\textbf{Student.} A sharp absorption edge gives a refractive index that diverges logarithmically at the edge. I am told that a lifetime width makes the anomaly finite, with depth $(D/\pi)\ln(\Gamma/E_0)$. Where does the edge energy $E_0$ come from, if the physics happens within a width $\Gamma$ of the edge?

\textbf{Lecturer.} It comes from the absorption spread over energies above the edge, so we need that part stated as carefully as the edge itself. Conventions first. Fields vary as $e^{-iEt/\hbar}$, where $E$ is the photon energy, and for $N$ atoms per volume, to first order in $|n-1|$,
\begin{equation}
n = 1-\frac{r_e\lambda^2N}{2\pi}\left(f_1^{\rm tot}-i f_2^{\rm tot}\right),\qquad \lambda=\frac{hc}{E},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0 m_ec^2}.
\label{index}
\end{equation}
Positive $f_2^{\rm tot}$ then means absorption. I split $f_1^{\rm tot}-if_2^{\rm tot}$ into a background, which holds the other shells and the constant reached at high energy, and the part of one edge,
\begin{equation}
F(E)=f_1(E)-i f_2(E),
\end{equation}
which vanishes as $E\to\infty$. From here on, $f_1$ and $f_2$ mean this edge part.

\textbf{Student.} And what do you assume about it?

\textbf{Lecturer.} Three things.

\begin{enumerate}
\item Without damping, the edge part is a superposition of oscillators with transition energies $\varepsilon\ge E_0$ and weight $g(\varepsilon)$.
\item The weight is $g(\varepsilon)=D\,(E_0/\varepsilon)^2$ from the edge upwards, and zero below it.
\item Each oscillator is damped in amplitude by the same factor $e^{-\Gamma t/2\hbar}$, with $\Gamma\ll E_0$.
\end{enumerate}

In formulas, the first premise reads
\begin{equation}
\Phi(z)=-\frac{2}{\pi}\int_{E_0}^{\infty}\frac{\varepsilon\,g(\varepsilon)}{\varepsilon^2-z^2}\,d\varepsilon,\qquad \operatorname{Im}z>0,
\label{super}
\end{equation}
and the undamped response is $\Phi(E+i0)$.

\textbf{Student.} You call $g$ a weight. Why should it be the absorption?

\textbf{Lecturer.} Let $z$ approach the real axis from above, at $E>E_0$. Then
\begin{equation}
\frac{1}{\varepsilon^2-(E+i0)^2}=\mathcal P\frac{1}{\varepsilon^2-E^2}+\frac{i\pi}{2E}\,\delta(\varepsilon-E).
\end{equation}
The delta function contributes $-(2/\pi)\,E\,g(E)\,i\pi/(2E)=-i\,g(E)$ to $\Phi$. Since $F=f_1-if_2$, the undamped absorption is $f_2=g$, a vertical step of height $D$ followed by an $E^{-2}$ fall.

\textbf{Student.} Now you want a finite lifetime. I would multiply your $E^{-2}$ envelope by an arctangent step and put the product into the dispersion integral.

\textbf{Lecturer.} Try it at low energy. The arctangent step has the value
\begin{equation}
\frac12-\frac1\pi\arctan\frac{2E_0}{\Gamma}=\frac1\pi\arctan\frac{\Gamma}{2E_0}>0
\end{equation}
at zero energy. Multiplied by $\varepsilon^{-2}$ and by the factor $\varepsilon$ of the dispersion integral, it leaves $\int d\varepsilon/\varepsilon$ at the lower end, which diverges. The product cannot hold down to zero energy.

\textbf{Student.} So the arctangent is wrong?

\textbf{Lecturer.} It is the near-edge form of a function that behaves properly at low energy. We get that function by damping the oscillators. For any $p$ with positive real part,
\begin{equation}
\int_0^\infty \sin(at)\,e^{-pt}\,dt=\frac{a}{a^2+p^2}.
\label{laplace}
\end{equation}
Put $a=\varepsilon/\hbar$ and $p=-iz/\hbar$. This gives
\begin{equation}
\frac{1}{\varepsilon^2-z^2}=\frac{1}{\hbar\varepsilon}\int_0^\infty \sin\!\left(\frac{\varepsilon t}{\hbar}\right)e^{izt/\hbar}\,dt .
\end{equation}
An extra factor $e^{-\Gamma t/2\hbar}$ under the integral changes $z$ into $z+i\Gamma/2$. The factor is the same for every oscillator, so the whole superposition is shifted:
\begin{equation}
F(E)=\Phi\!\left(E+\frac{i\Gamma}{2}\right).
\label{shift}
\end{equation}

\textbf{Student.} Is $\Gamma$ a full width or a half width here?

\textbf{Lecturer.} Look at one oscillator near its resonance, where $\varepsilon+E\simeq2\varepsilon$:
\begin{equation}
\operatorname{Im}\frac{1}{\varepsilon^2-(E+i\Gamma/2)^2}\simeq\frac{1}{2\varepsilon}\,\frac{\Gamma/2}{(\varepsilon-E)^2+\Gamma^2/4}.
\end{equation}
It falls to half its peak at $|E-\varepsilon|=\Gamma/2$. Hence $\Gamma$ is the full width at half maximum.

\textbf{Student.} After this shift, do $f_1$ and $f_2$ still belong to one causal response?

\textbf{Lecturer.} They do. The singularities of $F$ now lie on the line $\operatorname{Im}E=-\Gamma/2$, so $F$ is analytic in the upper half-plane. Equation \eqref{super} also gives $F(-E)=F(E)^*$ for real $E$, so $f_2$ is odd and vanishes at $E=0$, which cures your low-energy trouble. Finally, $F$ tends to zero at large $|E|$, as the closed form below shows. These are the conditions of the Kramers--Kronig theorem, and with our signs it reads
\begin{equation}
f_1(E)=-\frac{2}{\pi}\,\mathcal P\!\int_0^\infty\frac{\varepsilon f_2(\varepsilon)}{\varepsilon^2-E^2}\,d\varepsilon .
\label{kk}
\end{equation}

\textbf{Student.} Fine. Do the integral.

\textbf{Lecturer.} Insert $g=D E_0^2/\varepsilon^2$ in \eqref{super} and substitute $s=\varepsilon^2$:
\begin{align}
\int_{E_0}^{\infty}\frac{d\varepsilon}{\varepsilon(\varepsilon^2-z^2)}
&=\frac12\int_{E_0^2}^\infty\frac{ds}{s(s-z^2)}
=\frac{1}{2z^2}\left[\ln\left(1-\frac{z^2}{s}\right)\right]_{E_0^2}^{\infty}\notag\\
&=-\frac{1}{2z^2}\ln\left(1-\frac{z^2}{E_0^2}\right).
\end{align}
Multiplication by $-2DE_0^2/\pi$ gives
\begin{equation}
\Phi(z)=\frac{D}{\pi}\,\frac{E_0^2}{z^2}\,\ln\left(1-\frac{z^2}{E_0^2}\right).
\label{closed}
\end{equation}
It decays as $z^{-2}\ln z$, as promised.

\textbf{Student.} A complex logarithm has many branches. Which one did you take?

\textbf{Lecturer.} The principal one, with its argument between $-\pi$ and $\pi$. Its cut would be met if $1-z^2/s$ were real and negative, which needs $z^2$ real and larger than $s$, hence $z$ real. With $\operatorname{Im}z>0$ that does not happen, so the logarithm is continuous along the whole integration path and tends to zero at its upper end.

\textbf{Student.} Then let me see the edge.

\textbf{Lecturer.} Measure the distance from it with
\begin{equation}
x=E-E_0,\qquad u=\frac{x+i\Gamma/2}{E_0},\qquad z=E_0(1+u).
\end{equation}
Then $1-z^2/E_0^2=-2u-u^2=-2u\,(1+u/2)$, and \eqref{shift} with \eqref{closed} becomes
\begin{equation}
F=\frac{D}{\pi}\,\frac{1}{(1+u)^2}\left[\ln(-2u)+\ln\left(1+\frac u2\right)\right].
\label{ufull}
\end{equation}
Splitting the logarithm is allowed for $|u|<1$. The argument of $-2u$ lies between $-\pi$ and $0$, that of $1+u/2$ lies between $0$ and $\pi/2$, and their sum stays on the principal branch. Expansion to first order in $u$ gives
\begin{equation}
F=\frac D\pi\left[\ln(-2u)-2u\ln(-2u)+\frac u2+O\!\left(|u|^2\ln\frac1{|u|}\right)\right].
\label{expand}
\end{equation}
For $|x|\ll E_0$ and $\Gamma\ll E_0$ the first term is the leading one, because $|u|\ln(1/|u|)\to0$ as $|u|\to0$.

\textbf{Student.} You still owe me the arctangent.

\textbf{Lecturer.} Take the imaginary part. The argument of $x+i\Gamma/2$ is $\pi/2-\arctan(2x/\Gamma)$. The factor $-2$ lowers it by $\pi$, so the argument of $-2u$ is $-\pi/2-\arctan(2x/\Gamma)$. Since $f_2=-\operatorname{Im}F$,
\begin{equation}
f_2\simeq D\left[\frac12+\frac1\pi\arctan\frac{2(E-E_0)}{\Gamma}\right].
\label{f2}
\end{equation}
The same step follows from adding up the Lorentzian lines of all transitions above the edge:
\begin{equation}
\frac1\pi\int_{E_0}^{\infty}\frac{\Gamma/2}{(\varepsilon-E)^2+\Gamma^2/4}\,d\varepsilon=\frac12+\frac1\pi\arctan\frac{2(E-E_0)}{\Gamma}.
\end{equation}

\textbf{Student.} And far above the edge? You promised an $E^{-2}$ envelope, and the damping may have spoiled it.

\textbf{Lecturer.} Use \eqref{closed} with $z=E+i\Gamma/2$ and $E\gg E_0$. There $1/z^2\simeq E^{-2}(1-i\Gamma/E)$, and the logarithm is $2\ln(E/E_0)-i\pi$ up to terms that vanish as $E\to\infty$. The imaginary part gives
\begin{equation}
f_2= D\,\frac{E_0^2}{E^2}\left[1+O\!\left(\frac{\Gamma}{E}\ln\frac{E}{E_0}\right)\right].
\end{equation}
The bracket tends to one, so the envelope survives.

\textbf{Student.} Now the real part, please.

\textbf{Lecturer.} The real part of $\ln(-2u)$ is $\ln|2u|$, and $|2u|^2=4(x^2+\Gamma^2/4)/E_0^2$. Therefore
\begin{equation}
\boxed{\,f_1\simeq\frac{D}{2\pi}\ln\left\{\frac{4\left[(E-E_0)^2+\Gamma^2/4\right]}{E_0^2}\right\}\,}
\label{f1}
\end{equation}
under the three premises and for $|E-E_0|\ll E_0$. Its slope is
\begin{equation}
\frac{df_1}{dE}\simeq\frac D\pi\,\frac{E-E_0}{(E-E_0)^2+\Gamma^2/4},
\label{slope}
\end{equation}
negative below $E_0$ and positive above it. So this near-edge curve has its minimum at $E_0$, with the value
\begin{equation}
\boxed{\,f_{1,\min}\simeq\frac D\pi\ln\frac{\Gamma}{E_0}\,}
\label{min}
\end{equation}
which is negative, since $\Gamma<E_0$, and finite for any $\Gamma>0$. As $\Gamma\to0$ it goes to minus infinity, and we recover your diverging sharp edge.

\textbf{Student.} I am not convinced that $E_0$ inside the logarithm is more than a choice. Suppose the absorption falls as $E^{-4}$ instead.

\textbf{Lecturer.} Then the constant changes, and we can compute by how much. Let $\tilde g$ be another smooth envelope with the same step $D$ at the edge, decaying as a power of $\varepsilon$. The difference $\tilde g-g$ vanishes at $E_0$ and cancels the zero of the denominator there. So the change of $f_1$ at the edge, in the limit of small $\Gamma$, is the finite number
\begin{equation}
\Delta f_1=-\frac2\pi\int_{E_0}^\infty\frac{\varepsilon\,[\tilde g(\varepsilon)-g(\varepsilon)]}{\varepsilon^2-E_0^2}\,d\varepsilon .
\label{envelope}
\end{equation}
For $\tilde g=D(E_0/\varepsilon)^4$ the integrand reduces to $-DE_0^2/\varepsilon^3$, and $\Delta f_1=D/\pi$.

\textbf{Student.} So the far envelope alone does not fix the depth?

\textbf{Lecturer.} Correct. If $\tilde g$ agrees with $g$ far above the edge and is larger than $g$ in between, the integral in \eqref{envelope} is positive, so the two envelopes give different constants. That is why the second premise lets the $E^{-2}$ law start at the edge. The dependence on width is sturdier: $\Delta f_1$ does not contain $\Gamma$, so halving a small width lowers the minimum by $(D/\pi)\ln2$ for either envelope.

\textbf{Student.} One more objection. You found the minimum of an approximate curve. The full function \eqref{ufull} may have it elsewhere.

\textbf{Lecturer.} It does, and \eqref{expand} tells us where. Write $\xi=x/E_0$ and $\gamma=\Gamma/E_0$. Differentiating the real part with respect to $\xi$, we need
\begin{equation}
\operatorname{Re}\left[\frac1u-2\ln(-2u)-\frac32\right]=0 .
\end{equation}
For $|\xi|\ll\gamma$ the first term has real part $4\xi/\gamma^2$, and the real part of $\ln(-2u)$ is $\ln\gamma$. Solving for $\xi$ and restoring units gives
\begin{equation}
x_{\min}\simeq\frac{\Gamma^2}{4E_0}\left(2\ln\frac{\Gamma}{E_0}+\frac32\right).
\label{xmin}
\end{equation}
For small $\gamma$ the bracket is negative, so the minimum moves slightly below $E_0$. The ratio $x_{\min}/\Gamma$ vanishes as $\gamma\to0$, which justifies the assumption $|\xi|\ll\gamma$.

\textbf{Student.} And the depth itself?

\textbf{Lecturer.} Put $u=i\gamma/2$ in \eqref{expand}. There $\ln(-2u)=\ln\gamma-i\pi/2$, so $-2u\ln(-2u)$ has the real part $-\pi\gamma/2$, while $u/2$ is imaginary. Hence
\begin{equation}
f_1(E_0)=\frac D\pi\ln\frac\Gamma{E_0}-\frac{D\,\Gamma}{2E_0}+O\!\left(D\gamma^2\ln\frac1\gamma\right).
\label{corr}
\end{equation}
The correction is linear in $\Gamma/E_0$ and disappears from the leading result \eqref{min}.

\textbf{Student.} Then give me numbers for a silicon L edge.

\textbf{Lecturer.} I treat it as one effective edge in a model of silicon, with a given effective width $\Gamma=$ 0.3 eV. The edge energy $E_0=$ 100 eV, the step $D=$ 4 and the atomic density $N=$ 5 × 10²² cm$^{-3}$ are assumed parameters, so the results are the model's. The width ratio is $\Gamma/E_0=$ 0.00300, and \eqref{min} gives
\begin{equation}
f_{1,\min}\simeq\frac{D}{\pi}\ln\frac{\Gamma}{E_0}=-7.40.
\end{equation}
The full expression \eqref{ufull} gives −7.4024 at $E_0$, against −7.3964 from the leading formula. By \eqref{xmin} the minimum sits at $x_{\min}=$ −2.28 meV.

Each halving of the width, from 0.6 to 0.3 and then to 0.15 eV, lowers the minimum of $f_1$ by about 0.883, while the curves draw together away from the edge. They are plotted from the full expression \eqref{ufull}, with $E_0=$ 100 eV and $D=$ 4 held fixed.

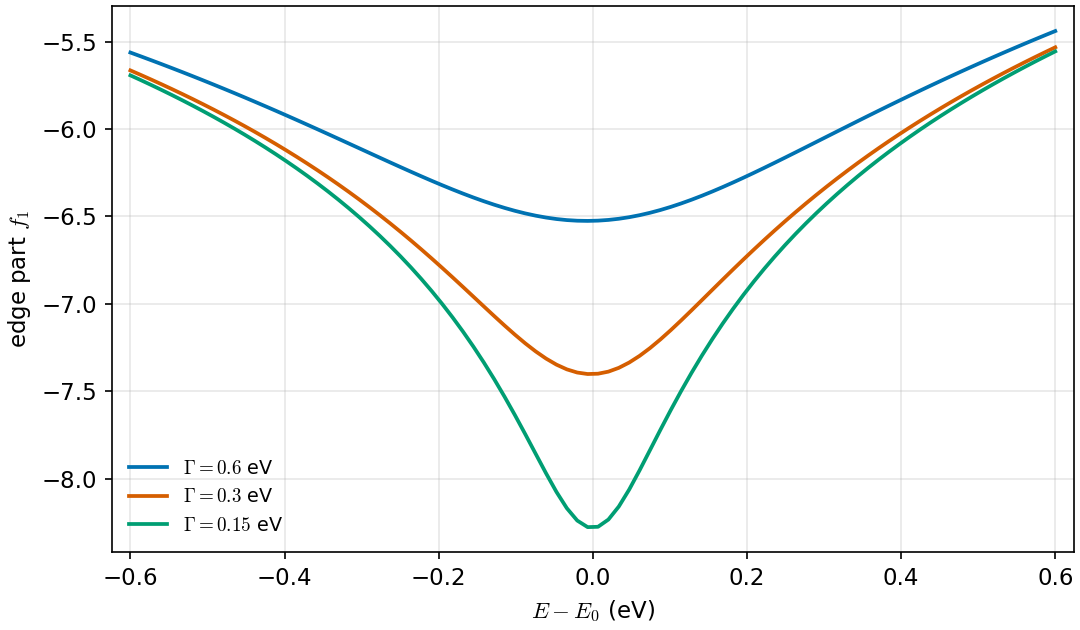

\textbf{Student.} That is a scattering factor. What does it do to the index?

\textbf{Lecturer.} By \eqref{index}, the edge part changes the real part of the index at $E_0$ by
\begin{equation}
\Delta n(E_0)=-\frac{r_e(hc)^2N}{2\pi E_0^2}\,f_1(E_0)\simeq\frac{r_e(hc)^2N D}{2\pi^2E_0^2}\ln\frac{E_0}{\Gamma}.
\end{equation}
The wavelength at $E_0$ is 12.4 nm, the prefactor $r_e\lambda^2N/2\pi$ is 0.00345, and
\begin{equation}
\Delta n(E_0)\simeq 0.0255.
\end{equation}
The sign is positive because $f_1$ is negative: this edge part raises the real index. If the width were halved with all else fixed, $f_{1,\min}$ would fall by a further 0.883, and $\Delta n(E_0)$ would grow by 0.00304.